# Solution key: constant transconductance in the regeneration time of a latch sense amplifier

## Question

An SRAM sense amplifier is isolated from its bit lines and left to regenerate. Each output node has capacitance $C$ = 5 fF to ground. The difference between the outputs starts at $V_0$ = 50 mV, and the decision is taken at $V_1$ = 200 mV. For matched sides the regeneration time is

$$t_{\rm lin}=\tau\ln\frac{V_1}{V_0},\qquad \tau=\frac{C+2C_c}{g_m-g},\qquad g_m>g,$$

where $C_c$ is the capacitance between the outputs, and $g_m$ and $g$ are the transconductance and output conductance per side.

1. Find the step at which a constant transconductance is assumed.
2. Drop that assumption for a square-law transistor pair and derive the first correction to the time.
3. Evaluate the correction and compare it with the complete integral of the same model.

**Model.** Two matched n-channel transistors have cross-coupled gates and drains. Their sources share a node without capacitance, from which an ideal source draws the current $I_0$. An ideal load source feeds $I_0/2$ into each output. A linear conductance $g$ connects each output to the fixed balance voltage $V_B$ and represents all output conductance. In saturation each transistor carries $\tfrac{k}{2}(V_{GS}-V_T)^2$. At balance the overdrive $V_{GS}-V_T$ is $V_{ov}$.

The parameters of this model system are assumed:

| Assumed parameter | Value |
|---|---|
| Coupling capacitance $C_c$ | 0.5 fF |
| Tail current $I_0$ | 20 µA |
| Balance overdrive $V_{ov}$ | 0.2 V |
| Threshold voltage $V_T$ | 0.35 V |
| Output conductance $g$ | 10 µA/V |

## Solution

### 1. Where the assumption enters

Let $v_1$ and $v_2$ be the output voltages and $v=v_1-v_2>0$. Transistor 1 has its drain at output 1 and its gate at output 2; transistor 2 has the reverse connections. Currents $i_1$ and $i_2$ flow into the drains. Charge conservation at the two outputs gives

$$C\dot v_1+C_c(\dot v_1-\dot v_2)=\frac{I_0}{2}-i_1-g(v_1-V_B),$$

$$C\dot v_2+C_c(\dot v_2-\dot v_1)=\frac{I_0}{2}-i_2-g(v_2-V_B).$$

Subtracting the second equation from the first gives

$$(C+2C_c)\,\dot v=(i_2-i_1)-gv. \tag{1}$$

The factor 2 arises because $C_c$ appears in both node equations with opposite signs of $\dot v$.

Adding the node equations and using $i_1+i_2=I_0$ gives

$$C(\dot v_1+\dot v_2)=-g(v_1+v_2-2V_B).$$

The sum of the outputs therefore evolves independently of $v$. The next section shows that $i_2-i_1$ depends on the outputs through $v$ alone, so equation (1) is closed.

Up to this point no constant transconductance has been used. It enters with the replacement

$$i_2-i_1\;\rightarrow\;g_m v\qquad\text{for all } V_0\le v\le V_1. \tag{2}$$

Equation (1) then becomes $(C+2C_c)\dot v=(g_m-g)v$. The factor $g_m-g$ can be taken outside the time integral, and what remains is $\int dv/v=\ln(V_1/V_0)$. Thus (2) extends the slope at balance over the whole swing.

### 2. The current difference without the assumption

Let $v_s$ be the voltage of the shared source node. The two overdrives are

$$a=v_2-v_s-V_T,\qquad b=v_1-v_s-V_T,\qquad b-a=v.$$

At balance each transistor carries $I_0/2=\tfrac{k}{2}V_{ov}^2$, so $I_0=kV_{ov}^2$. The slope of the transistor law there is

$$g_m=kV_{ov}=\frac{I_0}{V_{ov}}.$$

Away from balance the tail source still fixes the total current, which requires $a^2+b^2=2V_{ov}^2$. Hence

$$(a+b)^2=2(a^2+b^2)-(b-a)^2=4V_{ov}^2-v^2.$$

The current difference follows from $b^2-a^2=(b-a)(a+b)$:

$$i_2-i_1=\frac{k}{2}(b^2-a^2)=g_m v\sqrt{1-\frac{v^2}{4V_{ov}^2}}. \tag{3}$$

Two conditions limit this result:

- Both transistors conduct when $a\ge0$, which gives $v\le\sqrt2\,V_{ov}$.
- Transistor 2 is saturated when $v_2-v_s\ge v_1-v_s-V_T$, which gives $v\le V_T$. Transistor 1 satisfies its corresponding condition for every $v>0$.

With the stated parameters, $\sqrt2\,V_{ov}$ is 283 mV and $V_T$ is 350 mV. Both exceed $V_1$, so (3) applies throughout the swing.

### 3. The first correction

Introduce

$$u=\frac{v}{2V_{ov}},\qquad s=\sqrt{1-u^2},\qquad r=\frac{g_m}{g_m-g},$$

and let the subscripts 0 and 1 mark values at $V_0$ and $V_1$. Substituting (3) into (1) gives

$$\tau\dot u=u\,[\,1-r(1-s)\,].$$

The bracket equals $(g_ms-g)/(g_m-g)$. It decreases as $u$ grows, so it is positive over the whole swing if $g_ms_1>g$. Under that condition the time is

$$t=\tau\int_{u_0}^{u_1}\frac{du}{u\,[\,1-r(1-s)\,]}. \tag{4}$$

For small $u$, $1-s=u^2/2+u^4/8+\dots$. Therefore

$$\frac{1}{1-r(1-s)}=1+\frac{r}{2}u^2+\left(\frac r8+\frac{r^2}{4}\right)u^4+\dots \tag{5}$$

The first term reproduces $t_{\rm lin}$. The second contributes

$$\Delta t_1=\tau\int_{u_0}^{u_1}\frac r2\,u\,du=\frac{\tau r}{4}(u_1^2-u_0^2).$$

In the original quantities,

$$\boxed{\;\Delta t_1=\frac{(C+2C_c)\,g_m}{(g_m-g)^2}\,\frac{V_1^2-V_0^2}{16\,V_{ov}^2}\;} \tag{6}$$

The correction is positive: the pair supplies less differential current than $g_mv$, so the outputs separate more slowly. The second power of $g_m-g$ has two origins. One factor belongs to $\tau$. The other appears because the loss of transistor current is compared with the net regenerative current, from which $gv$ has already been subtracted.

**Marking point: ratio or slope.** Equation (1) contains the current difference itself. The relevant conductance is therefore the ratio $(i_2-i_1)/v$, whose first relative loss is $v^2/(8V_{ov}^2)$. The local slope $d(i_2-i_1)/dv$ has the first relative loss $3v^2/(8V_{ov}^2)$. Inserting that slope in place of the ratio makes the first correction three times too large.

### 4. Size of the correction

The balance transconductance is $g_m=I_0/V_{ov}$ = 100 µA/V. The time constant is $\tau$ = 66.7 ps, and $r$ = 1.11. The uncorrected time and its first correction are

- $t_{\rm lin}$ = 92.4 ps;
- $\Delta t_1$ = 4.34 ps, or 4.70 % of $t_{\rm lin}$.

The time through first order is therefore 96.8 ps. These times belong to the model with its assumed parameters.

Equation (6) also separates the influence of the two voltages:

| $V_0$ (mV) | $V_1$ (mV) | $t_{\rm lin}$ (ps) | $\Delta t_1$ (ps) | $\Delta t_1/t_{\rm lin}$ (%) |
|---|---|---|---|---|
| 50 | 200 | 92.4 | 4.34 | 4.70 |
| 50 | 100 | 46.2 | 0.868 | 1.88 |
| 10 | 200 | 200 | 4.62 | 2.31 |

Lowering the decision voltage in the second row reduces both the correction and its share. Lowering the initial difference in the third row slightly increases the correction but reduces its share, because $t_{\rm lin}$ grows more strongly. In the limit $V_0\to0$, $t_{\rm lin}$ grows without bound while $\Delta t_1$ approaches $\tau rV_1^2/(16V_{ov}^2)$. The relative first correction then tends to zero.

### 5. Check against the complete model integral

The integral (4) can be evaluated without a series. From $s^2=1-u^2$ it follows that $du/u=-s\,ds/(1-s^2)$, and hence

$$\frac t\tau=\int_{s_1}^{s_0}\frac{s\,ds}{(1-s)(1+s)(1-r+rs)}.$$

Partial fractions give

$$\frac{s}{(1-s)(1+s)(1-r+rs)}=\frac{1}{2(1-s)}+\frac{1}{2(2r-1)(1+s)}+\frac{r(r-1)}{(2r-1)(1-r+rs)}.$$

Integrating term by term yields

$$\frac t\tau=\frac12\ln\frac{1-s_1}{1-s_0}+\frac{1}{2(2r-1)}\ln\frac{1+s_0}{1+s_1}+\frac{r-1}{2r-1}\ln\frac{1-r+rs_0}{1-r+rs_1}. \tag{7}$$

For the stated swing, (7) gives $t$ = 97.3 ps. The complete increase over $t_{\rm lin}$ is 4.89 ps, of which the first correction supplies 88.8 %.

The remaining difference has a definite sign. The expansion of $1-s$ has no negative coefficients, and neither does the geometric series in $r(1-s)$. Every term omitted from (6) therefore lengthens the time. The next one follows from the $u^4$ term in (5):

$$\Delta t_2=\frac{\tau r(1+2r)}{32}(u_1^4-u_0^4).$$

Its value is 0.464 ps. Including it raises the predicted time to 97.2 ps.

How well does the first correction hold up as the decision voltage rises? The plot shows the increase over $t_{\rm lin}$ against $V_1$ from the complete integral (7), from $\Delta t_1$ alone and from $\Delta t_1+\Delta t_2$, with $V_0$ = 50 mV and the amplifier parameters held at their stated values. The first correction falls increasingly short at larger $V_1$, and the second term closes most of the gap.

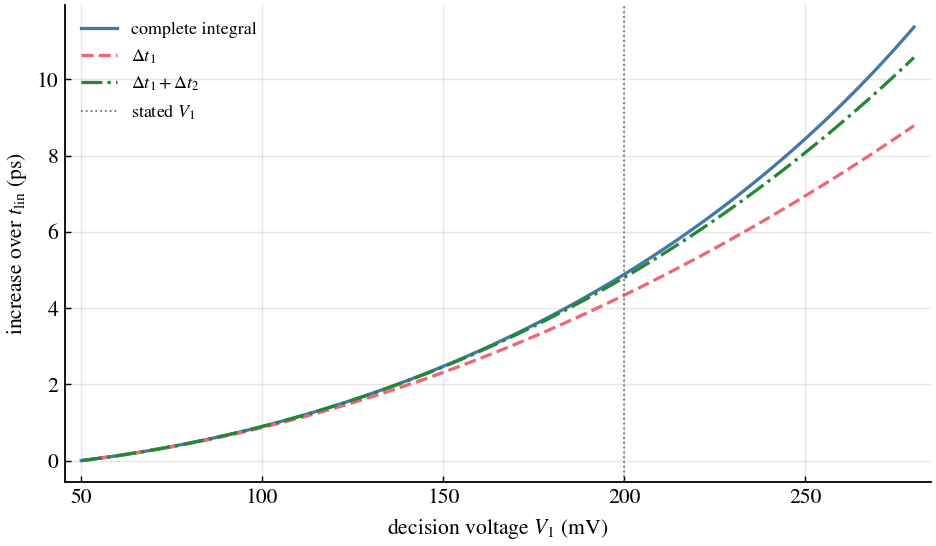

A bound independent of the series provides a final check. The bracket in (4) lies between its value at $V_1$ and 1, so

$$t_{\rm lin}<t<\frac{t_{\rm lin}}{1-r(1-s_1)}.$$

The upper bound is 109 ps, and the result of (7) lies between the two limits.

**Final answer.** Constant transconductance enters at replacement (2). For the square-law pair, dropping it adds the time (6) to first order. In the model amplifier this is 4.34 ps on top of 92.4 ps.